# Etch chemiluminescence from silicon: from the square of the F density to its first power

## Setup and conventions

I place a small Si sample on the floor of a straight-sided recess and let a $\mathrm{CF_4/O_2}$ afterglow pass across the mouth. The gas and the sample are at 300 K. Height $x$ runs from the sample at $x=0$ to the mouth at $x=L$, and the recess has the same cross-section as the sample. Fluorine atoms etch the silicon, and $\mathrm{SiF_2}$ leaves the surface. In the gas it meets another F atom and reacts,

$$\mathrm{SiF_2+F\rightarrow SiF_3^*},$$

and the excited product can emit a photon. I want the photon emission per unit sample area, $\Phi$, as a function of the F density $n$.

My premises are these.

- The F density $n$ is uniform in the recess and constant in time.
- $\mathrm{SiF_2}$ leaves the sample with flux $J=gn$. The coefficient $g$ has the dimension of a velocity and does not depend on $n$.
- A molecule of $\mathrm{SiF_2}$ that returns to the sample is reflected, as it is at the side walls. Hence $J$ is also the net flux at $x=0$.
- $\mathrm{SiF_2}$ moves by diffusion with coefficient $D$, without bulk gas flow in the recess.
- The afterglow removes every $\mathrm{SiF_2}$ molecule that reaches the mouth, so the plane $x=L$ is a perfect sink.
- Reaction with F is the sole gas-phase loss of $\mathrm{SiF_2}$. Its rate per molecule is $kn$.
- Each reaction yields $y$ photons on average, counted over all directions. The yield $y$ depends neither on $n$ nor on $x$.

Two abbreviations carry the rest:

$$b=\sqrt{\frac{D}{kn}},\qquad u=\frac{L}{b}=L\sqrt{\frac{kn}{D}} .$$

The claim is

$$\Phi = y\,g\,n\left[1-\operatorname{sech}u\right].$$

It is to go as $n^2$ for $u\ll1$ and as $n$ for $u\gg1$. I write $R=1-\operatorname{sech}u$ for the fraction of $\mathrm{SiF_2}$ that reacts before it escapes.

## First derivation: the steady density profile

Let $c(x)$ be the steady $\mathrm{SiF_2}$ density. Fick's law gives the upward flux $-D\,c'(x)$. In a thin layer, the flux in minus the flux out equals the loss by reaction, so

$$D\,c''(x)=kn\,c(x),\qquad\text{or}\qquad c''=\frac{c}{b^2}.$$

The boundary conditions are $-D\,c'(0)=J$ at the sample and $c(L)=0$ at the mouth.

The general solution is a combination of $\sinh[(L-x)/b]$ and $\cosh[(L-x)/b]$. The condition at the mouth removes the second function, which leaves

$$c(x)=A\sinh\frac{L-x}{b}.$$

Its derivative at the sample is $-(A/b)\cosh(L/b)$. The flux condition therefore reads $(DA/b)\cosh(L/b)=J$, and

$$c(x)=\frac{Jb}{D}\,\frac{\sinh[(L-x)/b]}{\cosh(L/b)} .$$

The number of reactions per unit area and time is the integral of $kn\,c$ over the height:

$$\int_0^L kn\,c\,dx=\frac{kn\,J b^2}{D}\,\frac{\cosh(L/b)-1}{\cosh(L/b)} .$$

By the definition of $b$, the factor $kn\,b^2/D$ equals 1. The reaction rate per area is thus $J[1-\operatorname{sech}(L/b)]$.

The flux into the sink provides a separate balance. From the profile,

$$-D\,c'(L)=J\operatorname{sech}\frac{L}{b}.$$

Reaction and escape add up to $J$, as conservation of $\mathrm{SiF_2}$ requires. Each reaction yields $y$ photons, and with $J=gn$ I obtain

$$\Phi=y\,g\,n\left[1-\operatorname{sech}\left(L\sqrt{\frac{kn}{D}}\right)\right].$$

For the two limits I expand the bracket. At small $u$,

$$1-\operatorname{sech}u=\frac{u^2}{2}-\frac{5u^4}{24}+\dots,$$

and the leading term gives

$$\Phi\simeq\frac{y\,g\,k\,L^2}{2D}\,n^2\qquad(L\ll b).$$

One power of $n$ comes from the etch flux and the other from the chance of reaction. At large $u$ the hyperbolic secant tends to zero, so

$$\Phi\simeq y\,g\,n\qquad(L\gg b).$$

Here nearly every $\mathrm{SiF_2}$ molecule reacts in the recess, and the power of $n$ from the etch flux remains.

## Second derivation: the fate of one molecule

Now I follow single molecules and use neither a density profile nor Fick's law. I divide the height into $N$ steps of length $a=L/N$ and let a molecule walk on the sites $0,1,\dots,N$. From an inner site it moves up or down with probability $\tfrac12$ each. From site 0 it moves to site 1, which represents reflection at the sample. Site $N$ is the mouth, where the walk ends.

A step takes the time $\tau$. The mean square displacement per step is $a^2$, and one-dimensional diffusion requires it to equal $2D\tau$. Hence

$$\tau=\frac{a^2}{2D}=\frac{L^2}{2DN^2}.$$

Reaction occurs at the constant rate $kn$, so a molecule survives one step with probability

$$s=e^{-kn\tau}=\exp\left(-\frac{u^2}{2N^2}\right).$$

### Probability of escape

Let $X_j$ be the site after $j$ steps of the walk without reaction, with $X_0=0$. Let $\nu$ be the number of steps to the first arrival at site $N$. From any site, a run of $N$ upward moves has a probability of at least $2^{-N}$ and takes the molecule to the mouth on the way. The arrival therefore happens with probability 1. A molecule that needs $\nu$ steps survives them with probability $s^\nu$, and the probability of escape is the mean $\langle s^\nu\rangle$.

To find this mean, I define $\theta>0$ by $\cosh\theta=1/s$ and consider the quantity

$$M_j=s^{j}\cosh(\theta X_j).$$

Suppose that $X_j=i$ is an inner site. The mean of $M_{j+1}$ over the next move is

$$s^{j+1}\,\frac{\cosh\theta(i+1)+\cosh\theta(i-1)}{2}=s^{j+1}\cosh\theta\,\cosh\theta i=s^{j}\cosh\theta i .$$

At site 0 the next value is $s^{j+1}\cosh\theta=s^j$, which again equals $M_j$. The mean of $M_j$ thus stays constant from step to step, so $M_j$ is a martingale.

Up to the arrival at the mouth, $M_j$ lies between 0 and $\cosh N\theta$. For a bounded martingale and a stopping time that is finite with probability 1, the optional stopping theorem equates the initial mean with the mean at the stop:

$$1=\langle s^\nu\rangle\cosh N\theta,\qquad\text{so}\qquad\langle s^\nu\rangle=\frac{1}{\cosh N\theta}.$$

This holds for each finite $N$. For the diffusion limit I let $N\to\infty$ at fixed $L$. The definition of $\theta$ becomes

$$\cosh\theta=\exp\left(\frac{u^2}{2N^2}\right).$$

To leading order both sides exceed 1 by small amounts, $\theta^2/2$ on the left and $u^2/(2N^2)$ on the right. Therefore $N\theta\to u$, and the probability of escape tends to $\operatorname{sech}u$. The probability of reaction is the remainder, $R=1-\operatorname{sech}u$.

In the steady state, $J$ molecules leave each unit of area per unit time, and a fraction $R$ of them eventually react. The reaction rate per area is then $JR$. With $y$ photons per reaction and $J=gn$, I recover

$$\Phi=y\,g\,n\left[1-\operatorname{sech}u\right].$$

### The two limits from the residence time

The walk also gives the limits without a series. Consider $X_j^2-j$. From an inner site $i$, the mean of the next squared position is $[(i+1)^2+(i-1)^2]/2=i^2+1$, and from site 0 it is 1. The mean of $X_j^2-j$ is therefore constant and equal to zero.

I stop the walk at the mouth or after $m$ steps, whichever comes first. The mean number of steps then equals the mean squared position. As $m\to\infty$, the squared position tends to $N^2$ and stays bounded by it, so $\langle\nu\rangle=N^2$. The mean residence time without reaction is

$$\langle\nu\rangle\tau=\frac{L^2}{2D}.$$

Since $1-e^{-z}\le z$ for $z\ge0$, the reacted fraction obeys

$$1-\langle s^\nu\rangle\le kn\,\langle\nu\rangle\tau=\frac{u^2}{2}$$

for every $N$, and hence also in the diffusion limit.

For a lower bound I rewrite the final form as

$$R=\frac{\cosh u-1}{\cosh u}=\frac{2\sinh^2(u/2)}{\cosh u}$$

and use $\sinh(u/2)\ge u/2$. Together the bounds are

$$\frac{u^2}{2}\operatorname{sech}u\le R\le\frac{u^2}{2}.$$

As $u\to0$, $\operatorname{sech}u\to1$, and $R/(u^2/2)$ is squeezed to 1. Because $u^2$ is proportional to $n$, the emission $ygnR$ goes as $n^2$.

At the other end, $\cosh u>e^u/2$ gives

$$1-2e^{-u}<R<1 .$$

Thus $R\to1$ as $u\to\infty$, and the emission goes as $n$.

## Where the crossover lies

I set

$$n_0=\frac{D}{kL^2},\qquad u=\sqrt{\frac{n}{n_0}} .$$

The two limiting laws are $ygn^2/(2n_0)$ and $ygn$. They intersect at $n=2n_0$.

The local exponent $\sigma=d\ln\Phi/d\ln n$ describes the passage between them. At fixed $L$, $D$ and $k$, $d\ln u=\tfrac12\,d\ln n$, so

$$\sigma=1+\frac{u}{2}\frac{d\ln R}{du}=1+\frac{u}{2}\,\frac{\tanh u}{\cosh u-1}.$$

With $\cosh u-1=\sinh u\tanh(u/2)$ this becomes

$$\sigma=1+\frac{u}{2}\,\frac{\coth(u/2)}{\cosh u}.$$

The exponent tends to 2 for $u\to0$ and to 1 for $u\to\infty$.

It also falls steadily in between. The logarithmic derivative of $\sigma-1$ with respect to $u$ is

$$\frac1u-\frac1{\sinh u}-\tanh u .$$

From $\tanh u<u$ I get $u/\sinh u>\operatorname{sech}u$, and therefore

$$\frac1u-\frac1{\sinh u}<\frac{\cosh u-1}{u\cosh u}.$$

Since $\cosh u-1$ is the integral of the increasing function $\sinh$ from 0 to $u$, it is less than $u\sinh u$. The right-hand side is then less than $\tanh u$, and the logarithmic derivative is negative.

The exponent consequently passes $\tfrac32$ at one value of $u$. The numerical root is $u=$ 1.51, which corresponds to $n/n_0=$ 2.27.

## Numbers for a model recess

I take a depth $L$ of 1 cm. The transport and reaction parameters are assumed: $D=$ 100 cm²/s, $k=$ 10⁻¹² cm³/s, $g=$ 1 cm/s and $y=$ 0.01. The results below belong to this model.

The density scale $n_0$ is 1.00 × 10¹⁴ cm⁻³. The limiting laws intersect at 2.00 × 10¹⁴ cm⁻³, and the exponent equals $\tfrac32$ at 2.27 × 10¹⁴ cm⁻³.

| $n$ (cm⁻³) | $b$ (mm) | $u=L/b$ | $R$ | $\sigma$ | $\Phi$ (photons cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| 10¹³ | 31.6 | 0.316 | 0.0480 | 1.96 | 4.80 × 10⁹ |
| 10¹⁴ | 10 | 1 | 0.352 | 1.70 | 3.52 × 10¹¹ |
| 10¹⁵ | 3.16 | 3.16 | 0.915 | 1.15 | 9.15 × 10¹² |
| 4 × 10¹⁵ | 1.58 | 6.32 | 0.996 | 1.01 | 3.99 × 10¹³ |

Doubling $n$ from the first density in the table multiplies the emission by 3.85. Doubling it from the last density multiplies the emission by 2.01. The etch flux doubles in both cases, and the difference lies in the reacted fraction.

The photon emission per unit sample area, $\Phi$, is plotted against the F density $n$ together with its two limiting laws, for fixed $L=$ 1 cm, $D=$ 100 cm²/s, $k=$ 10⁻¹² cm³/s, $g=$ 1 cm/s and $y=$ 0.01. The full result follows the quadratic law at low density and the linear law at high density. Around their intersection at $n=2n_0$ it runs visibly below both.

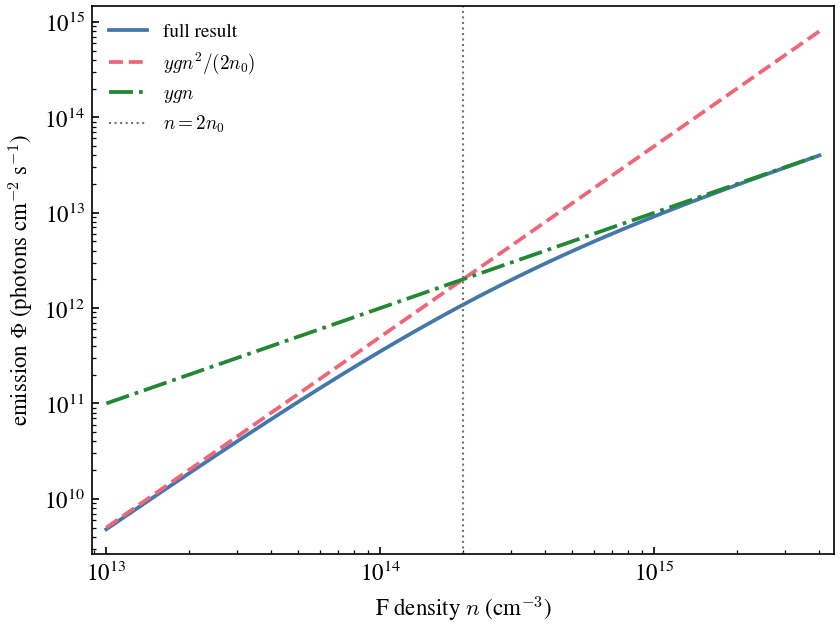

## What each route assumes

Both routes use all the premises of the setup. Three of them carry the exponents directly: $J\propto n$, a reaction rate per molecule proportional to $n$, and a yield $y$ independent of $n$. If $y$ varied with $n$, the exponent would gain the term $d\ln y/d\ln n$.

**The profile route** assumes a smooth density $c(x)$, Fick's law and a steady state from the start. In return it gives the height distribution of the reactions, which is proportional to $\sinh[(L-x)/b]$ and thus greatest at the sample.

**The walk route** assumes that the $\mathrm{SiF_2}$ molecules move and react independently, that successive steps are uncorrelated, and that the step length tends to zero at fixed $D$. It uses the steady state in its last step, where a probability becomes a rate. If the surface instead releases a pulse of $Q$ molecules per area while $n$ stays constant, the same probability gives $yQ(1-\operatorname{sech}u)$ photons per area in total.

**Diffusion in the model recess.** Both routes need a free path $\lambda$ that is short compared with $b$ and $L$. I define it by $D=\lambda\bar v/3$, with the thermal mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$. For $\mathrm{SiF_2}$ with $m=$ 66 amu at 300 K, this gives $\bar v=$ 310 m/s and $\lambda=$ 0.0967 mm. That is less than a tenth of the smallest $b$ in the table.

**Uniform fluorine in the model recess.** Let F enter through the mouth and diffuse with an assumed coefficient $D_F=$ 150 cm²/s. Let $\mathrm{SiF_2}$ be the sole etch product that leaves the surface, and let F have no further losses. Each $\mathrm{SiF_2}$ molecule takes two F atoms at the surface and at most one in the gas, so the downward F flux is at most $3J$ at any height. With $J=g\,n(0)$, the density difference obeys

$$\frac{n(L)-n(0)}{n(0)}\le\frac{3gL}{D_F}.$$

The bound is 2 percent for the model values, so the F density in this recess is uniform to within that margin.